# First-order cohesion and equilibrium density of a simple metal

## Premises and conventions

A simple metal is modelled as a lattice of fixed ions of charge $+Z$, each of which has given $Z$ electrons to a common gas. The temperature is zero, and the gas is homogeneous, non-relativistic and without spin polarisation. The electrons feel the ions through a local pseudopotential, which is kept to first order.

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The unit of length is the bohr, 0.5292 Å. The unit of energy is the hartree, 27.21 eV, and the unit of pressure is 2.942 × 10⁴ GPa.

The symbol $E$ denotes the energy **per valence electron**. Its zero is the state in which the ions and the valence electrons are at rest and infinitely far apart. The electron density $n$ defines the volume per electron $\Omega$, the density parameter $r_s$, and the radius $R$ of a sphere with the volume of one atom:

$$\Omega=\frac1n=\frac{4\pi}{3}r_s^3,\qquad R=Z^{1/3}r_s. \tag{1}$$

## Problem 1. The kinetic energy

Find the kinetic energy per electron when the plane waves with $k<k_F$ are each occupied by two electrons.

**Solution.** Counting the occupied states gives

$$n=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{3\pi^2},\qquad k_F=\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}.$$

> **Predict.** If every length is doubled, by what factor does the kinetic energy change?

Each wave number is halved, so the energy falls to one quarter. The coefficient follows from the average of $k^2/2$ over the Fermi sphere:

$$E_{\rm kin}=\frac{\int_0^{k_F}\frac12k^4\,dk}{\int_0^{k_F}k^2\,dk}=\frac{3}{10}k_F^2=\frac{A}{r_s^2},\qquad A=\frac3{10}\left(\frac{9\pi}{4}\right)^{2/3}. \tag{2}$$

The constant is $A$ = 1.105. This term decreases as $r_s$ grows, so it favours expansion.

## Problem 2. Exchange and correlation

Find the exchange energy per electron of the same determinant of plane waves. Start from the Hartree–Fock expression, in which $\rho(r)$ is the density matrix of one spin between two points a distance $r$ apart:

$$E_{\rm x}=-\frac1{2n}\sum_{\rm spin}\int\frac{\rho(r)^2}{r}\,d^3r.$$

**Solution.** Put $x=k_Fr$, and use the spherical Bessel functions $j_0=\sin x/x$ and $j_1=(\sin x-x\cos x)/x^2$. Then

$$\rho(r)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}=\frac1{2\pi^2r}\int_0^{k_F}k\sin kr\,dk=\frac{3n}{2}\,\frac{j_1(x)}{x}.$$

> **Predict.** The range of $\rho$ is set by $1/k_F$. Which power of $r_s$ will the exchange energy carry?

A Coulomb energy with the length scale $1/k_F$ is proportional to $k_F$, and hence to $1/r_s$. Adding the two spins gives

$$E_{\rm x}=-\frac{9\pi n}{k_F^2}\int_0^\infty\frac{j_1^2}{x}\,dx.$$

The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ imply $(j_0^2+j_1^2)'=-4j_1^2/x$. The sum $j_0^2+j_1^2$ equals 1 at the origin and vanishes at infinity, so the integral is $1/4$. Therefore

$$E_{\rm x}=-\frac{3k_F}{4\pi}=-\frac{X}{r_s},\qquad X=\frac3{4\pi}\left(\frac{9\pi}{4}\right)^{1/3}, \tag{3}$$

with $X$ = 0.458.

The **correlation energy** $E_c(r_s)$ is defined as the ground-state energy per electron of the interacting gas in a uniform neutralising background, minus $E_{\rm kin}+E_{\rm x}$. The determinant is a trial state for that gas, so the variational principle gives $E_c\le0$.

## Problem 3. From orthogonality to an empty core

A one-electron Hamiltonian $H$ has orthonormal core states $|c\rangle$ with energies $\varepsilon_c$, and a valence state $|\psi\rangle$ with an energy $\varepsilon$ above all of them. Write $\psi$ as a function $\phi$ with its core components removed, and find the equation that $\phi$ obeys.

**Solution.** The state

$$|\psi\rangle=|\phi\rangle-\sum_c|c\rangle\langle c|\phi\rangle$$

is orthogonal to every core state. When $\phi$ is a plane wave, this construction gives an orthogonalised plane wave.

> **Predict.** Will the orthogonality condition act on $\phi$ as an attraction or as a repulsion?

Insert the expression into $(H-\varepsilon)|\psi\rangle=0$ and use $H|c\rangle=\varepsilon_c|c\rangle$:

$$(H+V_R)|\phi\rangle=\varepsilon|\phi\rangle,\qquad V_R=\sum_c(\varepsilon-\varepsilon_c)\,|c\rangle\langle c|.$$

The expectation value of $V_R$ is $\sum_c(\varepsilon-\varepsilon_c)|\langle c|\phi\rangle|^2\ge0$, so the added term is repulsive. The function $V_R\phi$ is a combination of core orbitals, so it is confined to the region that they occupy.

The **empty-core model** takes as its premise that this repulsion cancels the attraction of the ion inside a radius $r_c$ and is absent outside. The pseudopotential of one ion is then

$$w(r)=\begin{cases}0,&r<r_c,\\ -Z/r,&r>r_c.\end{cases} \tag{4}$$

The radius $r_c$ is a parameter of the model and is taken to be independent of the density.

## Problem 4. Point ions in a uniform gas

Decide which electron density enters the first-order energy. Then find the electrostatic energy per electron for point ions, $r_c=0$.

**Solution.** The unperturbed system is the gas in its uniform background, and the perturbation is the replacement of that background by the ions. First-order perturbation theory takes the expectation value in the unperturbed state, whose density is uniform. Every Fourier component of the lattice potential with a non-zero wave vector integrates to zero against a uniform density. What remains is the energy of the ions together with a uniform negative charge.

We evaluate it with the **sphere approximation** as a further premise. Each atomic cell is replaced by a neutral sphere of radius $R$ with the ion at its centre, and the interaction between different spheres is set to zero. Inside a sphere the density is $n=3Z/(4\pi R^3)$.

> **Predict.** The ion attracts the electron cloud, and the cloud repels itself. Which contribution is larger in magnitude?

The attraction is

$$U_{\rm ie}=-\int_0^R\frac Zr\,n\,4\pi r^2\,dr=-\frac32\frac{Z^2}{R}.$$

For the repulsion, build the cloud shell by shell. A shell at radius $r$ meets an enclosed charge of magnitude $Zr^3/R^3$, so

$$U_{\rm ee}=\int_0^R\frac{Zr^3/R^3}{r}\,n\,4\pi r^2\,dr=\frac35\frac{Z^2}{R}.$$

The attraction is the larger, and the sum is $-\frac9{10}Z^2/R$ per ion. Divide by $Z$ and use (1):

$$E_{\rm es}=-\frac9{10}\frac{Z^{2/3}}{r_s}. \tag{5}$$

The lattice has entered through its volume per atom alone. Within the sphere approximation, all crystal structures of equal density therefore have the same first-order energy.

## Problem 5. The core term and the total energy

Find the change in energy when the point ions are replaced by the empty cores (4), with $r_c<R$. Then assemble $E(r_s)$.

**Solution.** The difference between $w(r)$ and the point-ion potential is $+Z/r$ inside the core and zero outside.

> **Predict.** At fixed $r_s$, does the core energy per electron depend on $Z$?

The first-order change per ion is

$$n\int_0^{r_c}\frac Zr\,4\pi r^2\,dr=2\pi Zn\,r_c^2.$$

Division by $Z$ removes the valence, so the answer is no:

$$E_{\rm core}=2\pi n\,r_c^2=\frac32\frac{r_c^2}{r_s^3}.$$

This term is positive because part of the attraction has been removed. It is proportional to $n$ because the amount of electron charge inside a core of fixed size is proportional to $n$.

Adding (2), (3), the correlation energy, (5) and the core term gives

$$\boxed{E(r_s)=\frac{A}{r_s^2}-\frac{X}{r_s}+E_c(r_s)-\frac9{10}\frac{Z^{2/3}}{r_s}+\frac32\frac{r_c^2}{r_s^3}} \tag{6}$$

Its premises are fixed ions, a homogeneous unpolarised gas at zero temperature, first order in the empty-core potential, the sphere approximation and $r_c<R$. The two terms in $1/r_s$ are combined from here on through

$$M=X+\frac9{10}Z^{2/3}.$$

## Problem 6. The equilibrium density

Treat $E_c$ as a constant over the range of $r_s$ considered. Find the equilibrium value $r_0$ of $r_s$, the energy there, and the sensitivity of $r_0$ to the core radius.

**Solution.** At zero pressure the energy is stationary. With a prime now denoting $d/dr_s$,

$$E'=-\frac{2A}{r_s^3}+\frac{M}{r_s^2}-\frac92\frac{r_c^2}{r_s^4}=0.$$

Multiplication by $r_s^4$ leaves a quadratic equation:

$$Mr_0^2-2Ar_0-\frac92r_c^2=0. \tag{7}$$

> **Predict.** Does the model collapse to $r_s=0$ if the core is removed?

For $r_c>0$ the product of the roots is negative, so one root is positive:

$$\boxed{r_0=\frac{A+\sqrt{A^2+\frac92Mr_c^2}}{M}} \tag{8}$$

At $r_c=0$ this gives $r_0=\frac{2A}{M}$. There is no collapse, because the kinetic term outgrows the terms in $1/r_s$ under compression. A finite core increases $r_0$. A larger valence at fixed $r_c$ increases $M$ and so decreases $r_0$.

Equation (7) gives $\frac{M}{r_0}=\frac{2A}{r_0^2}+\frac{9r_c^2}{2r_0^3}$. Substitution into (6) yields

$$E(r_0)=-\frac{A}{r_0^2}-\frac{3r_c^2}{r_0^3}+E_c. \tag{9}$$

The first term is negative and the other two are not positive. The model metal is therefore bound with respect to separated ions and electrons.

For the sensitivity, differentiate (7) at fixed $Z$ to obtain $2(Mr_0-A)\,dr_0=9r_c\,dr_c$. Eliminating $M$ with (7) gives

$$s=\frac{d\ln r_0}{d\ln r_c}=\frac{9r_c^2}{2Ar_0+9r_c^2}. \tag{10}$$

For $r_c>0$ this lies between 0 and 1, so $r_0$ grows less than in proportion to the core radius.

## Problem 7. The bulk modulus

Express the pressure $P=-dE/d\Omega$ and the bulk modulus $B=-\Omega\,dP/d\Omega$ through derivatives with respect to $r_s$. Evaluate $B$ at the equilibrium of Problem 6.

**Solution.** From (1), $d\Omega=4\pi r_s^2\,dr_s$ and $\Omega\,d/d\Omega=(r_s/3)\,d/dr_s$. Hence

$$P=-\frac{E'}{4\pi r_s^2},\qquad B=\frac1{12\pi r_s}\left(E''-\frac{2E'}{r_s}\right). \tag{11}$$

At equilibrium $E'=0$. With $E_c$ constant, the second derivative is

$$E''(r_0)=\frac{6A}{r_0^4}-\frac{2M}{r_0^3}+\frac{18r_c^2}{r_0^5}=\frac{2A}{r_0^4}+\frac{9r_c^2}{r_0^5},$$

where (7) has removed $M$. It is positive, so the stationary point is a minimum, and the bulk modulus there is

$$\boxed{B_0=\frac{2Ar_0+9r_c^2}{12\pi r_0^6}} \tag{12}$$

> **Predict.** The core radius appears in the numerator. Does a larger core make the metal stiffer at fixed $Z$?

The denominator changes as well, since $r_0$ depends on $r_c$. Use (7) to eliminate $r_c$ instead of $M$:

$$B_0=\frac{Mr_0-A}{6\pi r_0^5},\qquad \frac{dB_0}{dr_0}=\frac{5A-4Mr_0}{6\pi r_0^6}.$$

Equation (8) gives $r_0\ge\frac{2A}{M}$, so this derivative is negative. A larger core expands the metal and makes it softer.

## Problem 8. A correlation energy that depends on density

Replace the constant $E_c$ by the assumed model function

$$E_c(r_s)=-\frac{a}{r_s+b}, \tag{13}$$

with positive parameters $a$ and $b$. Find the condition for the new equilibrium $r_1$, its shift from $r_0$ to first order in $a$, and the new bulk modulus.

**Solution.** The slope of (13) is $E_c'=a/(r_s+b)^2$, which is positive.

> **Predict.** Does this term move the minimum to a higher or to a lower density?

At $r_0$ the slopes of the other terms cancel, so the total slope is positive. The energy falls towards smaller $r_s$, that is, towards higher density. The condition $E'=0$ becomes

$$Mr_1^2-2Ar_1-\frac92r_c^2+\frac{a\,r_1^4}{(r_1+b)^2}=0. \tag{14}$$

To first order in $a$, the slope $E_c'(r_0)$ is balanced by the curvature $12\pi r_0B_0$ of the other terms times the shift:

$$r_1-r_0\approx-\frac{a}{12\pi r_0B_0\,(r_0+b)^2}. \tag{15}$$

Eliminating $M$ from $E''$ with (14) adds the combination $E_c''+2E_c'/r_1=2ab/[r_1(r_1+b)^3]$ to the expression of Problem 7. Equation (11) then gives

$$B_1=\frac{2Ar_1+9r_c^2}{12\pi r_1^6}+\frac{ab}{6\pi r_1^2(r_1+b)^3}. \tag{16}$$

This is positive at any positive root of (14), so every stationary point is a minimum. Two minima would need a maximum between them, so the equilibrium is unique.

## Problem 9. A model of magnesium: density and stiffness

Model magnesium with $Z$ = 2 valence electrons per atom, an atomic mass $m$ = 24.305 amu and an assumed core radius $r_c$ = 1.4 bohr. With $E_c$ constant, find the equilibrium density and the bulk modulus. Repeat the calculation for point ions and for the assumed radii 1.3 bohr and 1.5 bohr. All results that rest on these radii are properties of the model.

**Solution.** The electrostatic coefficient is $\frac9{10}Z^{2/3}$ = 1.429, so $M$ = 1.887. The square root in (8) is 4.226, which gives $r_0$ = 2.826 bohr.

The atomic sphere has the radius $R$ = 3.56 bohr, so the premise $r_c<R$ is met. The volume per atom is $Z\Omega$ = 28.0 Å³. The electron density is 7.14 × 10²² cm⁻³, and the mass density $m/(Z\Omega)$ is 1.44 g/cm³. Equation (12) gives $B_0$ = 36.6 GPa.

> **Predict.** Using Problems 6 and 7, order the four core radii by atomic volume and by bulk modulus before reading the table.

| $r_c$ (bohr) | $r_0$ (bohr) | Volume per atom (Å³) | $B_0$ (GPa) |
|---|---|---|---|
| 0 | 1.17 | 1.99 | 783 |
| 1.3 | 2.68 | 23.8 | 44.8 |
| 1.4 | 2.83 | 28.0 | 36.6 |
| 1.5 | 2.97 | 32.7 | 30.2 |

The volume rises and the bulk modulus falls as the core grows. The core of 1.4 bohr makes the volume 14.0 times that of the point-ion model. At this radius (10) gives $s$ = 0.739. Since the volume is proportional to $r_0^3$, an increase of $r_c$ by one percent raises it by 2.2 percent in linear order.

The plot below shows the energy (6), less the constant $E_c$, against $r_s$ for $Z$ = 2 and the three assumed core radii, with a vertical line at the equilibrium for $r_c$ = 1.4 bohr. As the core grows from 1.3 to 1.5 bohr, the minimum moves from 2.68 to 2.97 bohr and becomes shallower and less sharply curved, so the metal expands and softens. The curves draw together at large $r_s$, because they differ only in the core term, which falls as $1/r_s^3$.

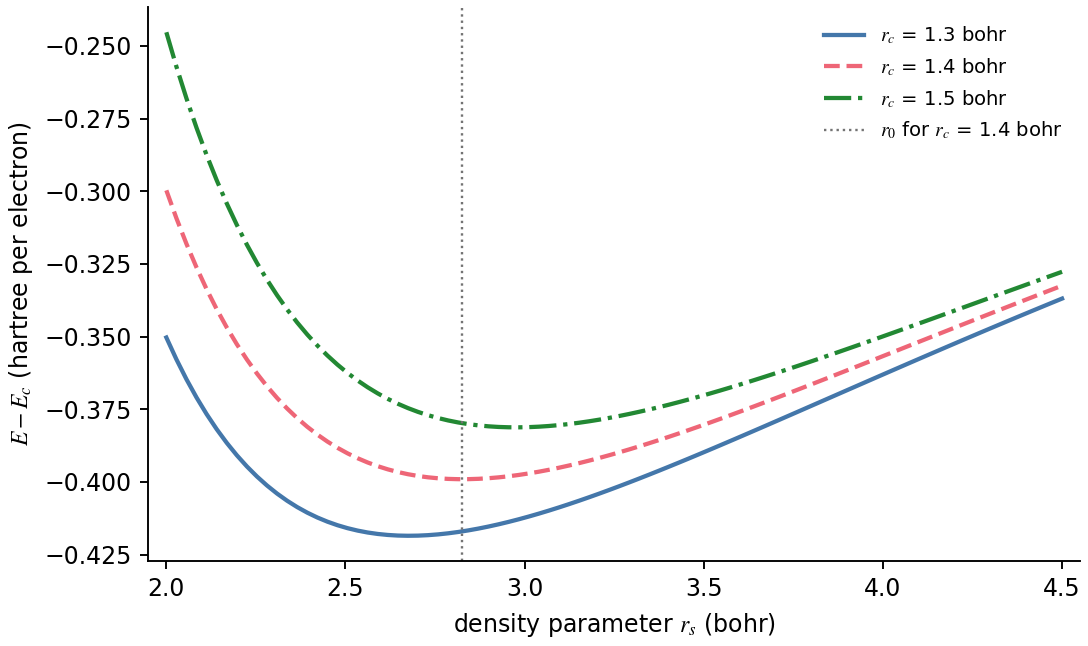

## Problem 10. A model of magnesium: pressure balance and cohesion

Keep $r_c$ = 1.4 bohr and include (13) with the assumed parameters $a$ = 0.44 hartree bohr and $b$ = 7.8 bohr. Find the equilibrium, the contribution of each term to the energy and the pressure, and the binding energy per atom.

**Solution.** Equation (15) estimates the shift of $r_s$ as −0.0294 bohr. Solving (14) numerically gives a shift of −0.0286 bohr, so that $r_1$ = 2.797 bohr. The sphere radius is now 3.52 bohr, still larger than $r_c$. The slope of the correlation energy has reduced the volume by 3.0 percent, and by (16) it has raised the bulk modulus by 7.6 percent.

> **Predict.** The kinetic energy is 0.141 hartree and the core energy is smaller, 0.134 hartree. Which of the two supplies the larger outward pressure?

By (11), a term $E_p$ proportional to $r_s^{-p}$ contributes the pressure $pE_p/(3\Omega)$. The core energy, with $p=3$, thus carries more weight than the kinetic energy, whose exponent is smaller by one, and here this makes the core pressure the larger. Correlation contributes $-E_c'/(4\pi r_1^2)$.

| Term | Energy per electron (hartree) | Pressure (GPa) |
|---|---|---|
| Kinetic | 0.1412 | 30.2 |
| Exchange | -0.1638 | -17.5 |
| Correlation | -0.0415 | -1.2 |
| Electrostatic | -0.5108 | -54.6 |
| Core | 0.1344 | 43.1 |
| Sum | -0.4405 | 0 |

The electrostatic term is the largest contribution both to the binding and to the inward pressure. The energy needed to separate the model metal into doubly charged ions and free electrons is $W=-ZE(r_1)$ = 24.0 eV per atom.

> **Predict.** Is $W$ also the energy needed to separate the metal into neutral atoms?

It is not, because the two final states differ. Let $I_1$ and $I_2$ be the energies needed to remove the first and the second valence electron from a free atom. On our energy scale the neutral atom lies at $-(I_1+I_2)$ and the metal at $-W$ per atom, so the cohesive energy is

$$E_{\rm coh}=W-(I_1+I_2).$$

The first-order model of magnesium thus has its equilibrium at $r_s$ = 2.80 bohr, with a mass density of 1.49 g/cm³ and a bulk modulus of 39.4 GPa. It is bound with respect to neutral atoms provided that $I_1+I_2$ is less than 24.0 eV.